## Hartmann–Hahn sideband conditions under magic-angle spinning

**Statement.** For an isolated heteronuclear pair of spins 1/2 under magic-angle spinning at $\omega_r$, spin locks with nutation frequencies $\omega_{1I},\omega_{1S}>0$ transfer polarisation at

- $\omega_{1I}-\omega_{1S}=n\omega_r$, $n=\pm1,\pm2$ (zero-quantum, ZQ),
- $\omega_{1I}+\omega_{1S}=n\omega_r$, $n=1,2$ (double-quantum, DQ).

The transfer is

$$\eta=\frac{\langle S_z\rangle(t)}{\langle I_z\rangle(0)}=\pm\sin^2\frac{|d_n|t}{2},$$

positive for ZQ and negative for DQ, with

$$d_{\pm1}=\frac{b\sin2\beta}{2\sqrt2}e^{\pm i\gamma},\qquad d_{\pm2}=\frac{b\sin^2\beta}{4}e^{\pm2i\gamma}.$$

Here $b$ is the dipolar coupling constant, and $\beta,\gamma$ are the polar and azimuthal angles of the internuclear vector in the rotor frame. The transfer is independent of $\gamma$. Its powder average first peaks at a magnitude of 73 percent. There is no first-order dipolar transfer at $n=0$.

**Premises.** Both locks are on resonance at high field; relaxation, shift anisotropy and scalar coupling are omitted. In the doubly rotating frame, with $z$ along each lock, $x$ along the static field and $\hbar=1$,

$$H=\omega_{1I}I_z+\omega_{1S}S_z+2d(t)I_xS_x,\qquad d=bP_2(\cos\theta),$$

where $\theta$ is the angle between internuclear vector and static field. Initially $I$ is polarised along $z$ and $S$ is unpolarised. Averaging is to first order, with $|b|\ll\omega_r$ and all sideband conditions but one detuned by much more than $|b|$.

**Proof.** Inserting $\cos\theta=\sqrt{1/3}\cos\beta+\sqrt{2/3}\sin\beta\cos(\omega_rt+\gamma)$ gives $d=\sum_n d_ne^{in\omega_rt}$, with the coefficients above and $d_0=0$.

$H$ splits into a ZQ block $\{\uparrow\downarrow,\downarrow\uparrow\}$ and a DQ block $\{\uparrow\uparrow,\downarrow\downarrow\}$. In Pauli matrices each is $(\Omega\sigma_z+d\,\sigma_x)/2$, with $\Omega=\omega_{1I}\mp\omega_{1S}$ respectively. In a frame rotating at $n\omega_r$, averaging leaves the off-diagonal element $d_n^*/2$ and the mismatch $\delta=\Omega-n\omega_r$, taken as $|\delta|\ll\omega_r$. Rabi's formula gives the flip probability

$$W=\frac{|d_n|^2}{|d_n|^2+\delta^2}\sin^2\left(\frac t2\sqrt{|d_n|^2+\delta^2}\right).$$

Flipping the excess $I$ spins down raises $S_z$ in the ZQ block and lowers it in the DQ block, so $\eta=\pm W$.

In an isotropic powder, $s=|\sin2\beta|$ and $s=\sin^2\beta$ share the density $1/(2\sqrt{1-s})$. With $s=1-u^2$, the matched average is therefore

$$\bar\eta=\pm F(a_{|n|}t),\qquad F(x)=\int_0^1\sin^2\frac{x(1-u^2)}{2}\,du,$$

where $a_1=|b|/(2\sqrt2)$ and $a_2=|b|/4$. Numerically, the first maximum is $F(x_*)=$ 0.733 at $x_*=$ 3.78.

**Question.** A model ¹H–²⁹Si pair ($I$ = ¹H) in a powdered gate dielectric has an assumed coupling $|b|/2\pi$ of 2 kHz. It spins at 60 kHz, with low-power locks of 40 kHz on $I$ and 20 kHz on $S$. This is the DQ $n=1$ condition, optimal at a contact time of 0.851 ms. At this fixed time, how does $\bar\eta$ respond to each single change?

1. The $I$ lock rises to 80 kHz.
2. The $I$ lock rises to 100 kHz.
3. The $I$ lock falls to 20 kHz.
4. The coupling is halved.
5. The spinning rate rises to 62 kHz.

**Reasoning.** Since $\sin y/y$ decreases on $(0,\pi)$, scaling $x_*$ by $\lambda<1$ retains a fraction between $\lambda^2$ and 1 of the signal.

1. The difference matches $n=1$: the sign reverses at equal magnitude.
2. The sum matches $n=2$, so $\lambda=1/\sqrt2$: the signal stays negative and keeps more than half its size. A contact $\sqrt2$ times longer would restore it.
3. Equal locks mean $n=0$: the transfer vanishes.
4. With $\lambda=1/2$, the signal stays negative and shrinks, keeping more than a quarter.
5. The signal stays negative, but the mismatch caps its magnitude at $a_1^2/(a_1^2+\delta^2)=$ 0.111.

The negative DQ signal merely builds up more slowly at $n=2$ (change 2) or with half the coupling (change 4), whereas a mismatch of 2 kHz (change 5) keeps it small at all times. The curves show $\bar\eta$ against contact time for these changes and for the reference, the matched $n=1$ condition with $|b|/2\pi=$ 2 kHz. The vertical line marks the fixed contact of 0.851 ms, where the reference reaches −0.733; change 2 reaches the same value at 1.20 ms.

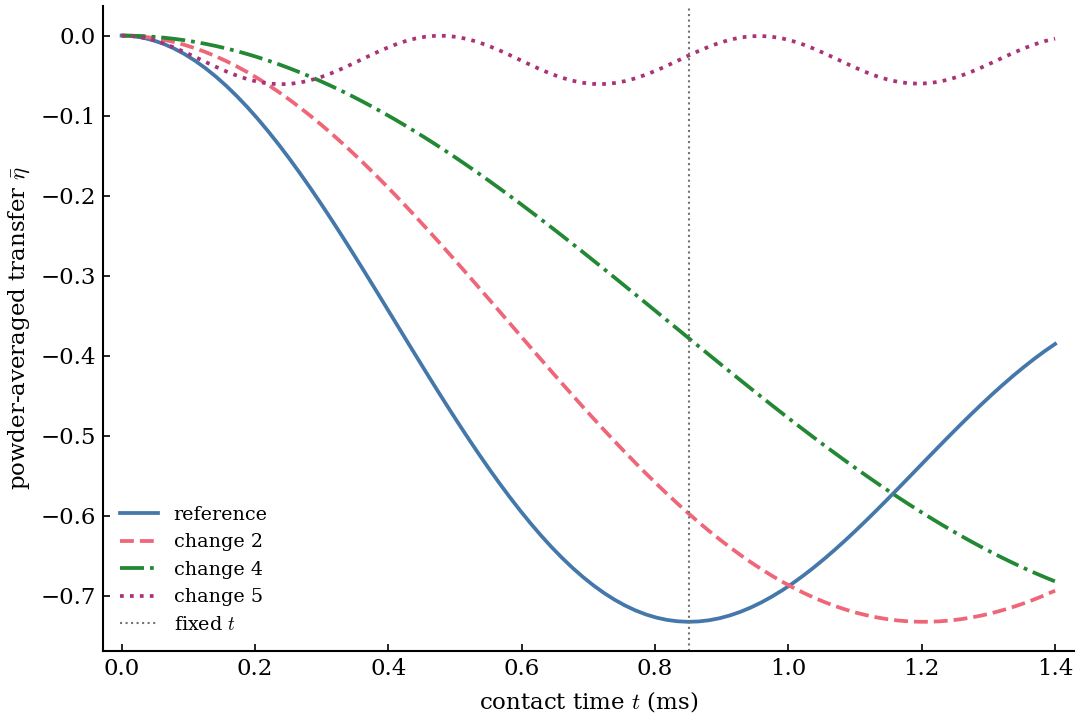

**Calculation.** Averaging $\pm W$ over the powder gives:

| Change | Condition | $\bar\eta$ | Ratio to reference |
|---|---|---|---|
| None | DQ, $n=1$ | −0.733 | 1 |
| 1 | ZQ, $n=1$ | +0.733 | −1 |
| 2 | DQ, $n=2$ | −0.598 | 0.816 |
| 3 | ZQ, $n=0$ | 0 | 0 |
| 4 | DQ, $n=1$ | −0.379 | 0.517 |
| 5 | DQ, $n=1$, detuned | −0.025 | 0.034 |